Question: How small does a gas void get when vacuum underfill is vented to atmosphere?

Liquid underfill fills the gap of height h between a die and a substrate in a chamber held at 1 kPa. Two fronts merge and seal a void that touches both walls. At the moment of sealing the gas in it has pressure p_s = 1 kPa and volume V₀. The chamber is then vented to p_a = 101.325 kPa while the underfill is still liquid. The gap stays connected through liquid to a reservoir of underfill with a flat free surface. I was given this formula for the void volume V once everything is at rest:

V/V₀ = p_s / (p_a + 2γ cos θ / h)        (1)

Here γ is the surface tension of the underfill and θ its contact angle on the walls, measured through the liquid. The gas neither dissolves nor escapes, and the temperature is the same at sealing and at the end. Can (1) be derived in two independent ways, and what does each of them assume?

Answer

The first derivation balances forces on the meniscus. The second writes down a free energy and finds its minimum, with no force balance. Both use the following description.

The walls are flat, parallel and rigid, and θ is acute. The gas is ideal, and its amount is fixed. Gravity is left out. The void is much wider than h, so that the curvature of its outline, seen from above, can be dropped. The second derivation also yields the term that this step drops.

Pressures are absolute. I abbreviate the capillary pressure of the gap as

p_c = 2γ cos θ / h.        (2)

DERIVATION 1: FORCES ON THE MENISCUS

Step 1. The pressure in the liquid.

A liquid at rest without gravity has the same pressure everywhere. At the flat surface of the reservoir there is no pressure jump, so the liquid there has the pressure of the atmosphere above it. The liquid next to the void therefore also has the pressure

p_liq = p_a.        (3)

Step 2. The pressure in the gas.

Take a piece of the meniscus of length L along the edge of the void. Since the outline is treated as straight, this piece has the same cross-section all along L. Let x point horizontally from the gas to the liquid, and let z run from one wall to the other.

The gas pushes on the meniscus with pressure p, the liquid pushes back with p_liq, and both forces are normal to the surface. A strip of the surface with arc length dl has area L dl. The x component of the net force on it is (p − p_liq) L dl times the cosine of the angle between the normal and x. That cosine times dl is the height dz which the strip covers. Summing over the gap gives

pressure force along +x = (p − p_liq) L h,        (4)

whatever the shape of the cross-section.

Surface tension acts at the two edges where the meniscus meets the walls. Seen from a wall, the surface leaves the contact line at angle θ to the direction of the liquid. Its x component there is cos θ, directed towards the liquid. The pull on the edge of the surface points the opposite way, out of the surface. Each edge thus contributes a force γL cos θ along −x. The pulls at the two ends of the length L act along the edge of the void and have no x component.

The meniscus has no mass, so these forces add to zero:

(p − p_liq) L h − 2γL cos θ = 0.        (5)

With (2) and (3) this becomes

p = p_a + p_c.        (6)

The gas pressure exceeds the ambient pressure because the liquid wets the walls and tends to cover them, which squeezes the void.

Step 3. The volume of the gas.

A fixed amount of ideal gas has the same product of pressure and volume at two moments of equal temperature:

pV = p_s V₀.        (7)

Inserting (6) into (7) and dividing by V₀ gives

V/V₀ = p_s / (p_a + p_c),

which is (1).

Step 4. Stability.

Suppose the void is slightly smaller than this. By (7) its pressure then lies above p_a + p_c, the net force in (5) points towards the liquid, and the void grows. If it is slightly larger, the same argument makes it shrink. The rest state is stable.

DERIVATION 2: MINIMUM OF A FREE ENERGY

At a fixed temperature T and a fixed ambient pressure, the system settles at a minimum of its free energy plus the work done on the atmosphere. I call this sum Φ and collect its parts for a circular void whose contact lines on both walls have radius R.

Step 1. The gas.

Each of the N molecules of an ideal gas can be anywhere in the volume V, which gives the partition function a factor V^N. The free energy is therefore

F_gas = −N k_B T ln V + a term that depends on N and T.        (8)

Its negative derivative with respect to V is the pressure, N k_B T / V. At sealing this equals p_s at volume V₀, so N k_B T = p_s V₀. Up to a constant,

F_gas = −p_s V₀ ln(V/V₀).        (9)

Step 2. The atmosphere.

The liquid is incompressible. When the void grows by dV, the reservoir surface rises and displaces a volume dV of air. The work done on the atmosphere is p_a dV, which contributes p_a V to Φ. The reservoir surface stays flat and keeps its area.

Step 3. The surfaces.

Inside the void the walls are dry over a total area 2πR². Drying a unit area of wall replaces the solid-liquid energy γ_SL by the solid-gas energy γ_SG. Young's equation gives the cost:

γ_SG − γ_SL = γ cos θ.        (10)

The meniscus bulges from the contact lines into the liquid by a distance x(z). Let s be the arc length of this profile from wall to wall, and let a be the area between the profile and the straight line that joins its ends. For the moment the profile is any fixed curve.

The volume of the void is the integral of π(R + x)² over z, and the area of the meniscus is the integral of 2π(R + x) over the arc length. Hence

V = πR²h + 2πRa + b₁,        (11)
E = 2πR²γ cos θ + 2πRγs + b₂,        (12)

where E is the surface energy, and b₁ and b₂ do not depend on R. Solving (11) for πR² and inserting it into (12) gives

E = p_c V + 2πRτ + constant,   with   τ = γs − p_c a.        (13)

The surface energy thus has a part proportional to the volume and a part proportional to the length of the outline. The first acts like an additional external pressure p_c. The second acts like a line tension τ.

Step 4. The minimum.

The sum of all parts is, up to a constant,

Φ = −p_s V₀ ln(V/V₀) + (p_a + p_c)V + 2πRτ.        (14)

From (11), dV/dR = 2π(hR + a). Setting dΦ/dV to zero then gives

p_s V₀ / V = p_a + p_c + τ/(hR + a).        (15)

For a fixed profile and gap height, the last term tends to zero as R/h grows without bound. This is the limit in which the curvature of the outline is dropped, and (15) becomes

V/V₀ = p_s / (p_a + p_c).

This is (1) again. The shape of the profile has dropped out. In this limit the second derivative of Φ with respect to V is p_s V₀/V², which is positive, so the stationary point is a minimum and there is no other.

Step 5. The dropped term.

To find τ, the profile must be specified. At a given volume and for large R, the energy (13) is lowest for the profile that makes γs − p_c a smallest. Making this expression stationary for a curve with fixed ends requires a constant curvature p_c/γ = 2 cos θ/h. The profile is a circular arc of radius h/(2 cos θ), and an arc of this radius across a gap h meets both walls at the angle θ. Its length and bulge area are

s = h(π − 2θ)/(2 cos θ),
a = h²(π/2 − θ − sin θ cos θ)/(4 cos² θ),        (16)

with θ in radians. Inserting them into τ gives

τ = γh(π/2 − θ + sin θ cos θ)/(2 cos θ).        (17)

This is positive for acute θ. The curved outline therefore adds to the pressure on the gas, and at finite R the void is slightly smaller than (1) states.

NUMBERS FOR THE VACUUM CASE

Take a model underfill with assumed values γ = 0.03 N/m and θ = 30°, in a gap of assumed height h = 75 µm. The results below belong to this model.

Capillary pressure p_c: 0.693 kPa
Final gas pressure p_a + p_c: 102 kPa
Residual volume V/V₀ from (1): 0.980 %
The same with p_c left out: 0.987 %

With p_c left out, venting alone already reduces the void to 0.987 % of V₀.

For the size seen from above, note that the leading term of (11) is πR²h. To this order the radius scales as the square root of the volume:

R/R₀ = √(V/V₀) = 0.0990.        (18)

A void with an assumed sealed radius R₀ = 4 mm shrinks to a radius of about 0.396 mm.

Equation (15) tests whether the outline was wide enough for (1). I keep the arc profile (16) at sealing and at the end, use the full volume (11), and solve (15) for R. The results are:

Contact-line radius R: 0.382 mm
Line-tension term τ/(hR + a): 0.0645 kPa
Residual volume V/V₀: 0.980 %

The volume differs from (1) by 0.063 %. The contact-line radius is smaller than the estimate from (18) because the bulge of the meniscus holds part of the gas and because the line tension compresses the void a little further. The radius still exceeds the gap height, so the final void is wider than the gap is high.

WHICH V₀ BELONGS TO WHICH p_s

The void does not wait for venting before it starts to shrink. While the chamber is still at p_s, the reservoir liquid has pressure p_s as well, and both derivations apply with p_a replaced by p_s. If the liquid has time to come to rest before venting, the void reaches the volume V₁ given by

V₁/V₀ = p_s/(p_s + p_c) = 0.591.        (19)

Its gas pressure is then p_s + p_c. Venting leaves the amount of gas unchanged, so the product of pressure and volume is still p_s V₀, and the final volume is still that of (1). A pause before venting has no effect on the end state under the stated premises.

The ambient pressure is varied from 1 kPa to 101.325 kPa in this plot of the void volume at rest, with p_s = 1 kPa, γ = 0.03 N/m, θ = 30° and h = 75 µm held fixed. At the chamber pressure the capillary pressure alone reduces V/V₀ to 0.591, while at atmospheric pressure the curves with and without p_c nearly coincide.

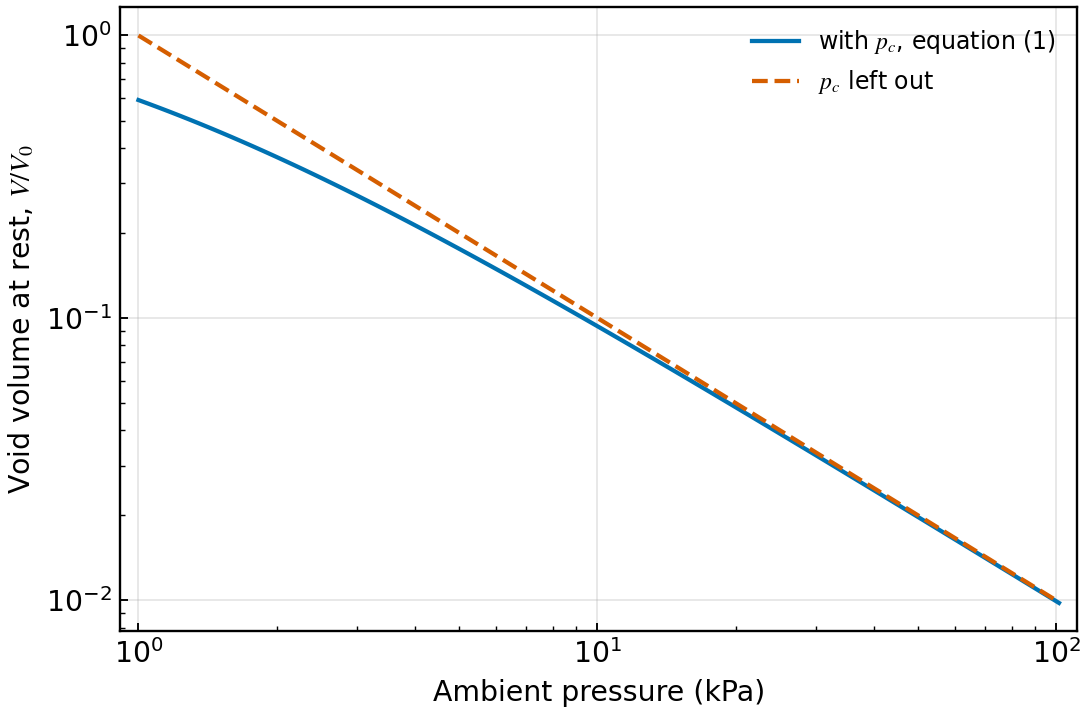

It does matter for a comparison with an observed void. If the volume is read after the pause, the reference is V₁ and not V₀. Dividing (1) by (19) gives

V/V₁ = (p_s + p_c)/(p_a + p_c) = 0.0166.        (20)

The volume and the pressure in the formula must refer to the same moment.

WHAT EACH DERIVATION ASSUMES

Both derivations need these premises:

• The gas is ideal and its amount is fixed. It contains no vapour that condenses under compression, and nothing dissolves, escapes or is released into it.
• The temperature at the end equals that at sealing.
• The underfill stays liquid until it is at rest, and it connects the void to a reservoir with a flat surface at p_a.
• The void touches both walls, and the gap height is constant.
• The outline is wide compared with h.

The reservoir condition fixes the place of p_c in the formula. Suppose instead that the liquid ends at an outer meniscus in the same gap, with the same θ and a straight edge. The force balance (5) at that meniscus gives p_liq = p_a − p_c. At the void, the gas pressure is higher than p_liq by p_c, so it equals p_a, and the residual volume is p_s/p_a times V₀.

Derivation 1 also assumes:

• Each piece of the meniscus is in mechanical balance, and its edge can be treated as straight.
• The angle θ is the one the liquid makes with the walls in the final state. It need not satisfy Young's equation. If a contact line sticks at another angle, (1) holds with that angle, provided it is the same along the whole edge.

It does not need a circular outline, and it does not use the incompressibility of the liquid.

Derivation 2 also assumes:

• The final state is the minimum of Φ, so the contact lines must be free to move to it.
• The angle θ satisfies Young's equation (10).
• The liquid is incompressible, and the void is circular.

In return it shows that there is a single minimum in the wide-void limit, and it supplies the line-tension term in (15).

Two different walls change both derivations in the same way. If the die has contact angle θ₁ and the substrate θ₂, the two edge forces in (5) become γL cos θ₁ and γL cos θ₂. In the energy, the two dry discs cost πR²γ cos θ₁ and πR²γ cos θ₂. In either case the capillary pressure becomes

p_c = γ(cos θ₁ + cos θ₂)/h,        (21)

and V/V₀ = p_s/(p_a + p_c) keeps its form.